# Appendix A. Limits and scaling of self-limited catalytic silica growth

## A.1 Model and dimensionless groups

A surface carries $\sigma$ independent aluminium sites per unit area. All are active at $t=0$, when a constant silanol pressure $p$ is applied. An active site inserts silanols as a Poisson process of rate $g$. Cross-linking shuts it off irreversibly at a constant rate $c$, independent of $p$ and of the number $N$ already inserted. Each insertion adds one SiO₂ unit of volume $v$, so the mean thickness is $h=\sigma v\langle N\rangle$. The pressure at the sites is taken equal to $p$, except in Section A.5.

The six quantities $h,t,g,c,\sigma,v$ involve two dimensions, length and time, and form four groups: $h/\sigma v$, $\sigma^3v^2$,

$$m=g/c\qquad\text{and}\qquad\tau=ct .$$

Independence of the sites removes the packing group $\sigma^3v^2$, leaving $h/\sigma v$ as a function of $m$ and $\tau$.

In units of $1/c$, the lifetime $s$ of a site has density $e^{-s}$. Given $s$, the count $N$ is Poisson distributed with mean $m\min(s,\tau)$. With $u=m(1-z)$, its generating function is

$$\langle z^N\rangle=\int_0^\tau e^{-(1+u)s}\,ds+e^{-(1+u)\tau}=\frac{1+u\,e^{-(1+u)\tau}}{1+u}. \tag{1}$$

Differentiation at $z=1$ gives

$$\langle N\rangle=m(1-e^{-\tau}),\qquad \operatorname{Var}N=\langle N\rangle+2m^2e^{-\tau}(\sinh\tau-\tau). \tag{2}$$

## A.2 Small and large yield

As $\tau\to\infty$, Eq. (1) becomes $1/[1+m(1-z)]$, which generates the geometric distribution

$$P_n=\frac{m^n}{(1+m)^{n+1}},\qquad n=0,1,2,\dots \tag{3}$$

Its mean is $m$ and its variance is $m(1+m)$. The self-limited thickness is

$$h_0=\sigma v\,g/c .$$

For $m\ll1$, $P_0=1-m+O(m^2)$ and $P_1=m-2m^2+O(m^3)$: most sites insert nothing. For $m\gg1$, the tail $P(N\ge n)=(1+1/m)^{-n}$ becomes, at fixed $x=n/m$,

$$P(N\ge n)=e^{-x}\left[1+\frac{x}{2m}+O(m^{-2})\right].$$

The crossover is $m=1$, where half of the sites insert nothing.

The relative variance $1+1/m$ tends to 1, so a large yield does not make the chains equal in length. The total deposited by $M$ sites has the relative standard deviation $\sqrt{(1+1/m)/M}$.

## A.3 Short and long pulses

For $\tau\ll1$, Eq. (2) gives

$$h=\sigma v\,gt\left[1-\tau/2+O(\tau^2)\right],$$

so cross-linking first enters as a correction. For $\tau\gg1$, $h$ falls short of $h_0$ by the fraction $e^{-\tau}$. The two asymptotes cross at $\tau=1$.

The fluctuations have a separate crossover. The Fano factor $F=\operatorname{Var}N/\langle N\rangle$ obeys

$$F-1=2m\,\frac{\sinh\tau-\tau}{e^\tau-1}=\frac{m\tau^2}{3}\left[1-\frac{\tau}{2}+O(\tau^2)\right]. \tag{4}$$

Its derivative has the sign of $2+(\tau-1)e^\tau-\cosh\tau$, whose power series has no negative coefficient. Hence $F$ rises monotonically from 1 to $1+m$. For $m>1$ it passes through $F=2$, where the spread of lifetimes contributes as much variance as the Poisson counting. Inverting the series for $m\gg1$ places this point at

$$\tau_F=\sqrt{3/m}+\frac{3}{4m}+O(m^{-3/2}). \tag{5}$$

At large yield, the distribution therefore ceases to be Poissonian before the thickness saturates.

## A.4 Pressure and temperature

Let insertion proceed at rate $k$ from a silanol bound to the site, with a Langmuir binding equilibrium that is fast compared with insertion and cross-linking. For a binding constant $K$,

$$g=k\,\frac{y}{1+y},\qquad y=Kp .$$

Then $m=(k/c)\,y\,[1-y+O(y^2)]$ at low pressure and $m=(k/c)[1-1/y+O(y^{-2})]$ at high pressure, with the crossover at $p=1/K$. For $y\ll1$, a short pulse deposits in proportion to the exposure $pt$, and a long pulse in proportion to $p$. Saturation in time thus does not imply saturation in pressure.

With $\beta=1/k_BT$, take $k\propto e^{-\beta E_k}$, $c\propto e^{-\beta E_c}$ and $K\propto e^{\beta Q}$. The three energies are positive, and they, the prefactors, $\sigma$ and $v$ are independent of temperature. At fixed pressure,

$$\frac{\partial\ln h_0}{\partial\beta}=E_c-E_g,\qquad E_g\equiv-\frac{\partial\ln g}{\partial\beta}=E_k-\frac{Q}{1+y}. \tag{6}$$

**The self-limited thickness falls on heating when $E_c>E_g$.** The apparent insertion barrier $E_g$ runs from $E_k-Q$ at low pressure to $E_k$ at high pressure, so $E_c>E_k$ suffices at every pressure.

At a fixed pulse length, Eq. (2) adds a term:

$$\frac{\partial\ln h}{\partial\beta}=E_c-E_g-E_c\,\frac{\tau}{e^\tau-1}.$$

The slope tends to $-E_g$ for short pulses and to $E_c-E_g$ for long ones. Both $E_g$ and $\tau/(e^\tau-1)$ increase with $\beta$, so $\ln h$ is concave in $\beta$ and a stationary point is its single maximum. It satisfies

$$\frac{\tau}{e^\tau-1}=1-r,\qquad r=\frac{E_g}{E_c}, \tag{7}$$

with $r$ evaluated at that temperature, and requires $0<r<1$. For small $r$, expanding the left side as $1-\tau/2+\tau^2/12$ gives $\tau=2r+\tfrac23r^2+O(r^3)$. For $r\to1$, taking logarithms gives $\tau=\Lambda+\ln\Lambda+o(1)$, where $\Lambda=-\ln(1-r)$.

## A.5 Transport through the film

Now let the sites lie beneath a laterally uniform film of constant permeability $\Pi$, and treat diffusion as quasi-steady. The molecular flux is $\Pi p(1-\xi)/h$, where $\xi p$ is the pressure at the sites. This introduces a length and a Damköhler number,

$$\ell=\sqrt{v\Pi p/c},\qquad \mathrm{Da}=\frac{\sigma g h_0}{\Pi p}=\left(\frac{h_0}{\ell}\right)^2,$$

with $g$ and $h_0$ still evaluated at $p$. The insertion rate is reduced by the factor $\phi=\xi(1+y)/(1+y\xi)$. With $H=h/h_0$ and the active fraction $a=e^{-\tau}$, the flux balance and the growth law read

$$1-\xi=\mathrm{Da}\,Ha\phi,\qquad dH/da=-\phi . \tag{8}$$

For $\mathrm{Da}\ll1$, insert the zeroth-order solution $H=1-a$ to obtain $\phi=1-\mathrm{Da}\,a(1-a)/(1+y)$ to first order. Integration over $a$ gives the final thickness

$$H_\infty=1-\frac{\mathrm{Da}}{6(1+y)}+O(\mathrm{Da}^2). \tag{9}$$

In the limit $y\to0$, $\phi=\xi$ and Eq. (8) reduces to the linear equation $da/dH=-1-\mathrm{Da}\,Ha$. With $a=1$ at $H=0$, its solution is

$$a=e^{-\mathrm{Da}H^2/2}\left(1-\int_0^He^{\mathrm{Da}\,w^2/2}\,dw\right).$$

Growth ends at $a=0$, so for any Da

$$\int_0^{H_\infty}e^{\mathrm{Da}\,w^2/2}\,dw=1 . \tag{10}$$

Expansion of the integrand gives $H_\infty=1-\mathrm{Da}/6+7\,\mathrm{Da}^2/120+O(\mathrm{Da}^3)$. For $\mathrm{Da}\gg1$, the upper limit dominates the integral. With $Y=\mathrm{Da}\,H_\infty^2$, Eq. (10) becomes $Y=\ln\mathrm{Da}+\ln Y+O(1/Y)$, and iteration yields

$$h_\infty^2=\ell^2\left[\ln\mathrm{Da}+\ln\ln\mathrm{Da}+o(1)\right].$$

The thickness remains finite, but scales as $(p/c)^{1/2}$ up to logarithms, and $g$ enters through the logarithms. The lengths $h_0$ and $\ell$ cross at $\mathrm{Da}=1$, where Eq. (10) gives $H_\infty$ = 0.874. Transport halves the thickness at Da = 13.4.

## A.6 Numbers for a model of tris(tert-pentoxy)silanol on alumina

Take 250 °C, a pressure of 100 Pa and a pulse of 15 s. All parameters in the following table are assumed, with $k$, $c$ and $K$ referring to that temperature. The results belong to the model.

| Parameter | Assumed value |
|---|---|
| $\sigma$ | 4 nm⁻² |
| $v$ | 0.05 nm³ |
| $k$ | 60 s⁻¹ |
| $c$ | 0.2 s⁻¹ |
| $K$ | 0.002 Pa⁻¹ |
| $E_k$, $E_c$, $Q$ | 0.8, 0.9, 0.4 eV |
| $\Pi$ | 2 × 10¹⁰ m⁻¹ s⁻¹ Pa⁻¹ |

These give $y$ = 0.20, $g$ = 10 s⁻¹, $m$ = 50 and $h_0$ = 10 nm. The final count per site has a standard deviation of 50.5, and 1.96 % of the sites insert nothing. The total from the sites in a patch of 100 nm² fluctuates by 5.05 %.

By Eq. (4), $F=2$ is reached at 1.31 s; the two terms of Eq. (5) give 1.30 s. The thickness crosses over at 5 s and comes within 1 % of $h_0$ at 23.0 s.

The apparent barrier is $E_g$ = 0.467 eV, below $E_c$, so $h_0$ falls by 1.84 % per kelvin. At the same pressure and pulse length, Eq. (2) gives the following values, the second row being the maximum located by Eq. (7).

| Temperature (°C) | $m$ | $\tau$ | $h_0$ (nm) | $h$ (nm) |
|---|---|---|---|---|
| 200 | 128 | 0.364 | 25.6 | 7.82 |
| 231 | 71.5 | 1.40 | 14.3 | 10.8 |
| 250 | 50 | 3 | 10 | 9.50 |
| 300 | 20.9 | 17.1 | 4.18 | 4.18 |

At 250 °C the transport length is $\ell$ = 22.4 nm and Da = 0.20, so the first-order term of Eq. (9) lowers the final thickness by 2.8 %. At this temperature the model lies on the side of high yield ($m>1$), long pulse ($\tau>1$), low pressure ($y<1$) and reaction control ($\mathrm{Da}<1$) of the four crossovers.

At which temperature does a pulse of given length deposit the most? The plot shows $h$ from Eq. (2), without the transport correction, at 100 Pa for pulses of 5, 15 and 60 s: each curve rises on heating, passes through a single maximum and then joins the falling self-limited thickness $h_0$. For the 15 s pulse the maximum is 10.8 nm at 231 °C, and a longer pulse moves it to a lower temperature and a greater thickness.

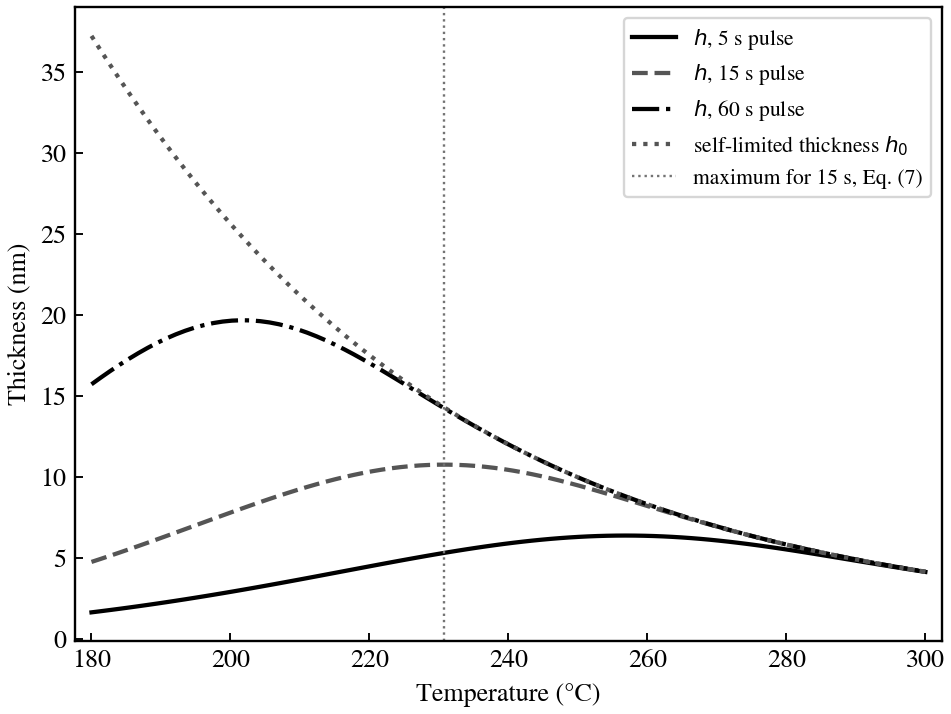

